Dear colleague,

In the model below of a leg of your silicon carbide dual active bridge, the smallest current for soft switching depends on the devices only through one charge, the output charge of a device at the full link voltage. The problem below puts numbers to this, and the solution derives each formula that it uses.

\section*{The problem}

Two identical transistors form a half bridge between a negative rail at zero potential and a positive rail at $V=750\,\mathrm{V}$. Their common node has the potential $v$. An inductor $L=20\,\mu\mathrm{H}$ joins the node to a terminal whose potential stays at $V_x=300\,\mathrm{V}$ throughout the transition. The current $i$ counts as positive when it flows from the inductor into the node. At $t=0$ the lower channel turns off, with $v=0$ and $i=I_0>0$. The upper channel is off as well, and the inductor alone has to lift the node to $V$.

For the numbers, take a model device whose output capacitance at drain-source voltage $u$ is
\begin{equation}
C(u)=\frac{C_0}{\sqrt{1+u/\varphi}},
\label{model}
\end{equation}
with the assumed parameters $C_0=2\,\mathrm{nF}$ and $\varphi=3\,\mathrm{V}$. The numerical results belong to this model device.

\begin{enumerate}
\item[(a)] Find the smallest $I_0$ for which the node reaches $V$. What current covers an uncertainty of $\pm10\,\mathrm{V}$ in $V_x$?
\item[(b)] For $I_0=2.5\,\mathrm{A}$, find the largest current during the transition, the current on arrival at $V$, the transition time, and the interval in which the upper channel can turn on at zero voltage.
\item[(c)] For $I_0=1\,\mathrm{A}$, find the voltage at which the node turns back, and the energy lost if the upper channel turns on at that instant.
\item[(d)] Replace each device by a linear capacitor that holds the same charge at $V$. Which of the answers change?
\end{enumerate}

\section*{Premises}

The capacitance $C(u)$ is positive and depends on the instantaneous voltage $u$ alone. The rails and the terminal at $V_x$ are ideal voltage sources, the inductor is linear, and the circuit has no resistance during the transition. A channel turns on or off instantaneously. The body diodes conduct without voltage drop and store no minority charge. The terminal potential satisfies $0<V_x\le V/2$.

Two functions describe a device, its output charge and its stored energy:
\begin{equation}
Q(u)=\int_0^u C(u')\,du',\qquad
E(u)=\int_0^u u'\,C(u')\,du' .
\label{QE}
\end{equation}
The charge usually written $Q_{\mathrm{oss}}(V)$ is $Q(V)$ here.

\section*{Solution of (a): the charge condition}

The lower device carries the voltage $v$ and the upper one $V-v$. When the node rises, the incoming current charges the lower capacitance and discharges the upper one, so that
\begin{equation}
i=\left[C(v)+C(V-v)\right]\frac{dv}{dt},\qquad
L\frac{di}{dt}=V_x-v .
\label{motion}
\end{equation}
Let $q(v)$ be the charge that the inductor has delivered by the time the node stands at $v$. Integration of the first equation gives
\begin{equation}
q(v)=Q(v)+Q(V)-Q(V-v),\qquad q(V)=2Q(V).
\label{q}
\end{equation}
Multiply the second equation by $i\,dt=dq$ and integrate:
\begin{equation}
\frac{L i^2}{2}=\frac{L I_0^2}{2}-W(v),\qquad
W(v)=\int_0^v (v'-V_x)\left[C(v')+C(V-v')\right]dv' .
\label{energy}
\end{equation}
$W(v)$ is the energy that the inductor has given up. It splits into $W(v)=S(v)-V_x\,q(v)$, where
\begin{equation}
S(v)=\int_0^v v'\left[C(v')+C(V-v')\right]dv' .
\label{Sdef}
\end{equation}
The first term of $S$ is $E(v)$. In the second, substitute $u=V-v'$, which turns it into the integral of $(V-u)C(u)$ from $V-v$ to $V$. Hence
\begin{equation}
S(v)=E(v)+E(V-v)-E(V)+V\left[Q(V)-Q(V-v)\right].
\label{S}
\end{equation}
At $v=V$ the stored energies cancel, because $E(0)=0$, and $S(V)=V\,Q(V)$ remains. With $q(V)=2Q(V)$ this yields
\begin{equation}
W(V)=Q(V)\,(V-2V_x).
\label{WV}
\end{equation}

The cancellation has a plain reading. Before the transition the upper device stores $E(V)$ and the lower one nothing; afterwards the roles are exchanged. The total stored energy is therefore the same at both ends. The terminal at $V_x$ has supplied the charge $2Q(V)$ and with it the energy $2V_xQ(V)$. The upper capacitance, as it discharged, has pushed the charge $Q(V)$ into the positive rail, which absorbed $V\,Q(V)$. The inductor pays the difference.

It remains to show that the current does not run out on the way. The integrand of $W$ is negative for $v<V_x$ and positive for $v>V_x$. So $W$ starts at zero, falls until $v=V_x$, and then rises to $W(V)\ge 0$. Its largest value on the whole path is $W(V)$, and equation (\ref{energy}) makes the endpoint decisive. The node reaches $V$ if and only if
\begin{equation}
\frac{L I_0^2}{2}\;\ge\; Q(V)\,(V-2V_x).
\label{zvs}
\end{equation}
The shape of $C(u)$ has dropped out; its integral up to $V$ is all that enters. In the case of equality the node arrives with zero current, and the upper channel has to turn on at that instant. For $V_x=V/2$ the right side vanishes, and the positive voltage across the inductor starts the transition even from $I_0=0$.

For the model device, integration of (\ref{model}) gives
\begin{equation}
Q(u)=2C_0\varphi\,(s-1),\qquad
E(u)=\frac{2}{3}C_0\varphi^2(s-1)^2(s+2),\qquad
s=\sqrt{1+\frac{u}{\varphi}} .
\label{closed}
\end{equation}
At the link voltage the charge is
\begin{equation}
Q(V)=2\,(2\,\mathrm{nF})(3\,\mathrm{V})
\left(\sqrt{1+\frac{750\,\mathrm{V}}{3\,\mathrm{V}}}-1\right)
=178\,\mathrm{nC}.
\end{equation}
The inductor has to supply
\begin{equation}
Q(V)(V-2V_x)=(178\,\mathrm{nC})(150\,\mathrm{V})
=26.7\,\mu\mathrm{J},
\end{equation}
and the smallest sufficient current is
\begin{equation}
I_{\min}=\sqrt{\frac{2Q(V)(V-2V_x)}{L}}
=\sqrt{\frac{2\,(26.7\,\mu\mathrm{J})}{20\,\mu\mathrm{H}}}
=1.63\,\mathrm{A}.
\label{Imin}
\end{equation}
The units agree, since $1\,\mathrm{J}/\mathrm{H}=1\,\mathrm{A}^2$.

The threshold grows when $V_x$ falls. To cover the stated uncertainty $\delta=10\,\mathrm{V}$, insert the lowest possible terminal potential, $V_x-\delta$:
\begin{equation}
I_{\mathrm{safe}}=\sqrt{\frac{2Q(V)(V-2V_x+2\delta)}{L}}
=1.74\,\mathrm{A}.
\end{equation}

The opposite transition, from $V$ down to zero with the terminal still at $V_x$, needs no such reserve. There the current leaves the node, and the same integral appears with the opposite sign: the inductor gains $Q(V)(V-2V_x)$ in total. Its energy rises while $v>V_x$ and falls afterwards, but ends no lower than it began. Any positive initial current out of the node therefore completes the fall.

\section*{Solution of (b): a current above the threshold}

With $I_0=2.5\,\mathrm{A}$ the inductor starts with $L I_0^2/2=62.5\,\mu\mathrm{J}$, which exceeds the required energy. By the second equation in (\ref{motion}) the current is largest when $v=V_x$. There the inductor has gained
\begin{equation}
-W(V_x)=V_x\,q(V_x)-S(V_x)=26.9\,\mu\mathrm{J},
\end{equation}
from equations (\ref{q}), (\ref{S}) and (\ref{closed}). The largest current is
\begin{equation}
I_{\mathrm{pk}}=\sqrt{I_0^2-\frac{2W(V_x)}{L}}=2.99\,\mathrm{A}.
\end{equation}
On arrival, equations (\ref{energy}) and (\ref{WV}) give
\begin{equation}
I_{\mathrm{end}}=\sqrt{I_0^2-I_{\min}^2}=1.89\,\mathrm{A}.
\label{Iend}
\end{equation}

The transition time follows from the first equation in (\ref{motion}), with the current taken from (\ref{energy}):
\begin{equation}
t_{\mathrm{r}}=\int_0^V
\frac{C(v)+C(V-v)}{\sqrt{I_0^2-2W(v)/L}}\;dv
=133\,\mathrm{ns}.
\label{tr}
\end{equation}
This value comes from numerical integration. The voltage across the inductor provides a check on it, because
\begin{equation}
\frac{1}{L}\int_0^{t_{\mathrm{r}}}(V_x-v)\,dt=I_{\mathrm{end}}-I_0 .
\end{equation}
With the same weight in the integral as in (\ref{tr}), the left side reproduces the right side, $-0.608\,\mathrm{A}$.

Once the node stands at $V$, the upper body diode carries the inductor current into the positive rail and holds the node there. The inductor now has the constant voltage $V_x-V$ across it, and its current falls to zero after
\begin{equation}
t_{\mathrm{w}}=\frac{L I_{\mathrm{end}}}{V-V_x}
=\frac{(20\,\mu\mathrm{H})(1.89\,\mathrm{A})}{450\,\mathrm{V}}
=84.1\,\mathrm{ns}.
\end{equation}
After that the current reverses and pulls the node down again. The upper channel can thus turn on at zero voltage between $133\,\mathrm{ns}$ and $217\,\mathrm{ns}$ after the lower one has turned off. A dead time outside this interval spoils the soft transition although condition (\ref{zvs}) is met.

\section*{Solution of (c): a current below the threshold}

With $I_0=1\,\mathrm{A}$ the initial energy is $10\,\mu\mathrm{J}$, less than the $26.7\,\mu\mathrm{J}$ required. The current reaches zero at a node voltage $v_*$ between $V_x$ and $V$, given by
\begin{equation}
W(v_*)=\frac{L I_0^2}{2}.
\label{turn}
\end{equation}
There is one such voltage, because $W$ rises steadily from a negative value at $V_x$ to $W(V)$. Numerical solution with (\ref{q}), (\ref{S}) and (\ref{closed}) gives $v_*=710\,\mathrm{V}$, which leaves $V-v_*=40.0\,\mathrm{V}$ across the upper device.

Now the upper channel turns on. The inductor current is zero and, since the turn-on is instantaneous, stays zero while the node jumps to $V$. The channel has to deliver the charge $[C(v)+C(V-v)]\,dv$ for each step $dv$, at the voltage drop $V-v$. The heat in the channel is
\begin{equation}
E_{\mathrm{loss}}=\int_{v_*}^{V}(V-v)\left[C(v)+C(V-v)\right]dv
=S(V-v_*).
\label{loss}
\end{equation}
The last step substitutes $u=V-v$, under which the bracket keeps its form. The function $S$ from part (a) therefore also gives the loss, here
\begin{equation}
E_{\mathrm{loss}}=0.643\,\mu\mathrm{J}.
\end{equation}
For comparison, a turn-on at $v=0$ with no inductor current would cost $S(V)=V\,Q(V)=134\,\mu\mathrm{J}$. Missing the threshold is thus a matter of degree: the loss starts from zero at $v_*=V$ and grows with the voltage that remains.

\section*{Solution of (d): what the shape of the curve changes}

A linear capacitor that holds the same charge at $V$ has the capacitance
\begin{equation}
C_{\mathrm{lin}}=\frac{Q(V)}{V}=0.237\,\mathrm{nF}.
\end{equation}
Since $Q(V)$ is unchanged, so are $I_{\min}$, $I_{\mathrm{safe}}$, $I_{\mathrm{end}}$ and $t_{\mathrm{w}}$. The path between the endpoints is different. From (\ref{energy}) and (\ref{Sdef}),
\begin{equation}
S(v)=C_{\mathrm{lin}}v^2,\qquad
W(v)=C_{\mathrm{lin}}\,(v^2-2V_xv).
\end{equation}

The plot below shows $W(v)$ for the model device and for the linear capacitor, with $V=750\,\mathrm{V}$ and $V_x=300\,\mathrm{V}$ held fixed; the horizontal line marks the initial inductor energy $LI_0^2/2$ of part (c), for $I_0=1\,\mathrm{A}$ and $L=20\,\mu\mathrm{H}$. Both curves have their minimum at $V_x$ and end at the same value at $V$, which is why the threshold is the same. In between they differ, and the curve of the linear capacitor meets the horizontal line at a lower node voltage, so that the node turns back earlier.

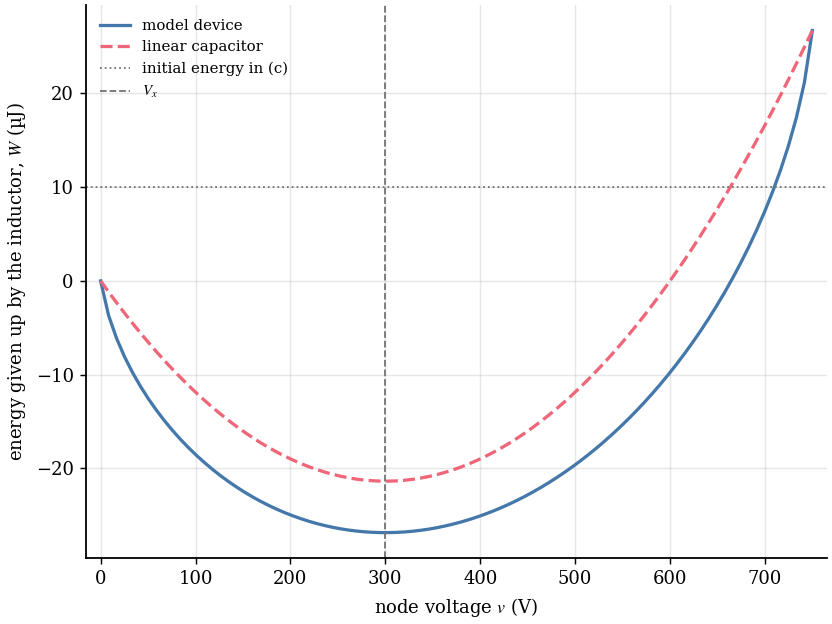

For part (b), equations (\ref{motion}) now describe a harmonic oscillation of $v$ about $V_x$, with angular frequency $\omega$ and amplitude $A$:
\begin{equation}
\omega=\frac{1}{\sqrt{2LC_{\mathrm{lin}}}},\qquad
A=\sqrt{V_x^2+\frac{L I_0^2}{2C_{\mathrm{lin}}}} .
\end{equation}
The largest current is $2C_{\mathrm{lin}}\omega A=2.90\,\mathrm{A}$. The current stays positive from $v=0$ to $v=V$, so the phase runs monotonically between the two turning points, and
\begin{equation}
t_{\mathrm{r}}=\frac{1}{\omega}\left[\arcsin\frac{V-V_x}{A}+\arcsin\frac{V_x}{A}\right]
=135\,\mathrm{ns}.
\end{equation}

For part (c), condition (\ref{turn}) is a quadratic equation. Its root above $V_x$, and the loss from (\ref{loss}), are
\begin{equation}
v_*=V_x+\sqrt{V_x^2+\frac{L I_0^2}{2C_{\mathrm{lin}}}}
=663\,\mathrm{V},\qquad
E_{\mathrm{loss}}=C_{\mathrm{lin}}(V-v_*)^2=1.78\,\mu\mathrm{J}.
\end{equation}

The answers side by side:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model device & Linear capacitor \\
\hline
$I_{\min}$ & $1.63$ A & $1.63$ A \\
$I_{\mathrm{end}}$ for $I_0=2.5$ A & $1.89$ A & $1.89$ A \\
$I_{\mathrm{pk}}$ for $I_0=2.5$ A & $2.99$ A & $2.90$ A \\
$t_{\mathrm{r}}$ for $I_0=2.5$ A & $133$ ns & $135$ ns \\
$v_*$ for $I_0=1$ A & $710$ V & $663$ V \\
$E_{\mathrm{loss}}$ for $I_0=1$ A & $0.643$ $\mu$J & $1.78$ $\mu$J \\
\hline
\end{tabular}
\end{center}

For your measurement this separates two tasks. To set the smallest current, you need $Q(V)$ at the link voltage, together with $L$, $V$ and $V_x$. For the earliest turn-on, or the loss below the threshold, $Q(V)$ is not enough; the shape of $C(u)$ matters too. In this example the linear substitute overstates the loss below the threshold, and it does so with the correct total charge.